# Choosing a cut-off from curves that collapse

Suppose you compute the correlation energy of a dense, uniform electron gas by summing ring diagrams (the random-phase approximation), and want to skip the long-wavelength part. Every wave number $q$ below a cut-off $q_c$ is dropped, and some correlation energy goes with it. Your task is to find the largest $q_c$ that loses no more than 10 mHa per electron at $r_s = 0.03$ bohr, where $r_s$ is the radius of the sphere holding one electron on average. No curve is drawn for that density, but you don't need one.

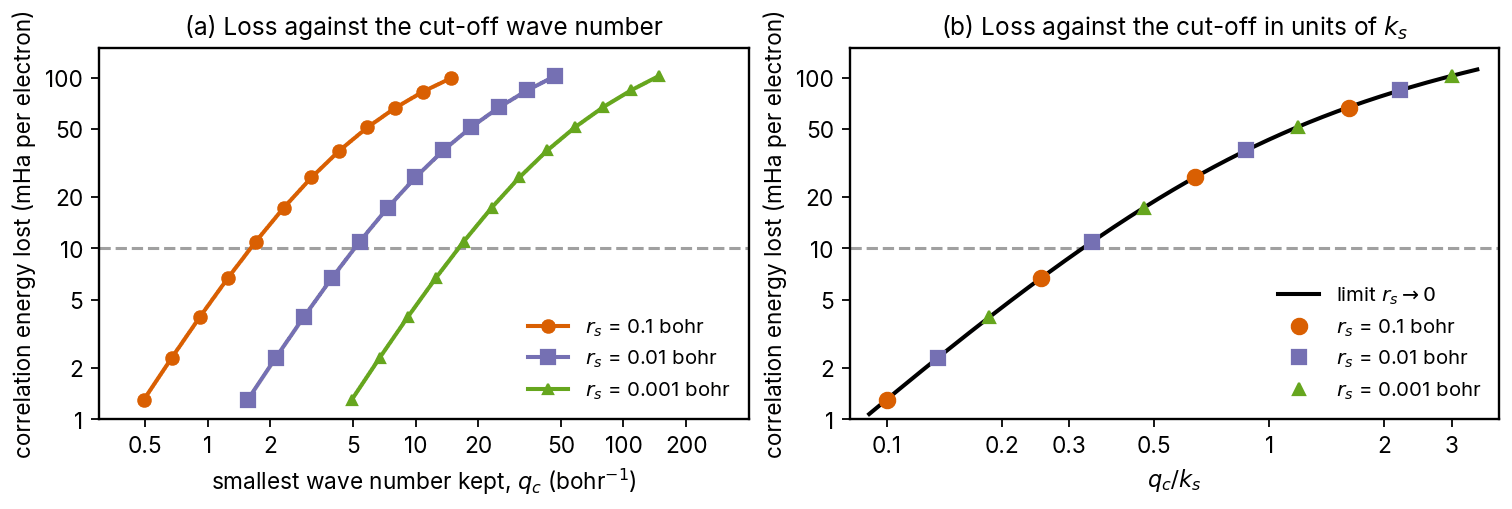

**1. Measure the sideways shift.** In panel (a), follow the dashed line, which marks the budget. It meets the orange curve near 1.6 bohr⁻¹ and the blue one near 5. Blue to green is another step of about the same length. On a logarithmic axis, equal steps mean equal factors: each tenfold drop in $r_s$ multiplies the allowed cut-off by roughly 3, close to $\sqrt{10}$.

**2. Let the shift name the scale.** Two wave numbers are natural candidates. The Fermi wave number, $k_F = 1.919/r_s$, would shift the curves by a factor of 10. The screening wave number,

$$k_s=\sqrt{4k_F/\pi}=\frac{1.563}{\sqrt{r_s}}\ \text{bohr}^{-1}\quad(r_s\text{ in bohr}),$$

shifts them by $\sqrt{10}$, as observed. The physics agrees: below $k_s$ the electrons screen one another, so these long waves contribute less and less, and dropping them is cheap.

**3. Read the master curve.** Panel (b) divides $q_c$ by $k_s$, and the three densities fall on one line. Read the horizontal position where the black curve crosses the dashed line. This single number serves every density in the drawn range.

**4. Convert to your density.** For $r_s = 0.03$ bohr, $k_s = 1.563/\sqrt{0.03} = 9.0$ bohr⁻¹. Multiply by your reading. You should land just under 3 bohr⁻¹; rounding down to 2.9 keeps you within budget. As a check, this lies between the orange and blue crossings in panel (a).

**5. Price a tighter budget.** Now read the black curve at 5 mHa. The cut-off shrinks by only about a third, although the permitted loss has halved, because here the curve is steeper than direct proportion. Further right it flattens, and the bargain reverses: going from 100 to 50 mHa shrinks the cut-off by more than half, from about 2.9 to 1.2 $k_s$.

**Setting one cut-off for several densities.** Let the largest $r_s$ decide, since it has the smallest $k_s$. For the three gases drawn, that means the orange crossing. A cut-off chosen from the green curve would cost the orange gas about 100 mHa per electron, ten times the budget.

**Where the recipe stops.** The collapse needs both $q_c$ and $k_s$ to be well below $k_F$. At $r_s = 0.1$ bohr, $k_s$ is already about a quarter of $k_F$, so don't carry the master curve over to ordinary metals, where $r_s$ is a few bohr.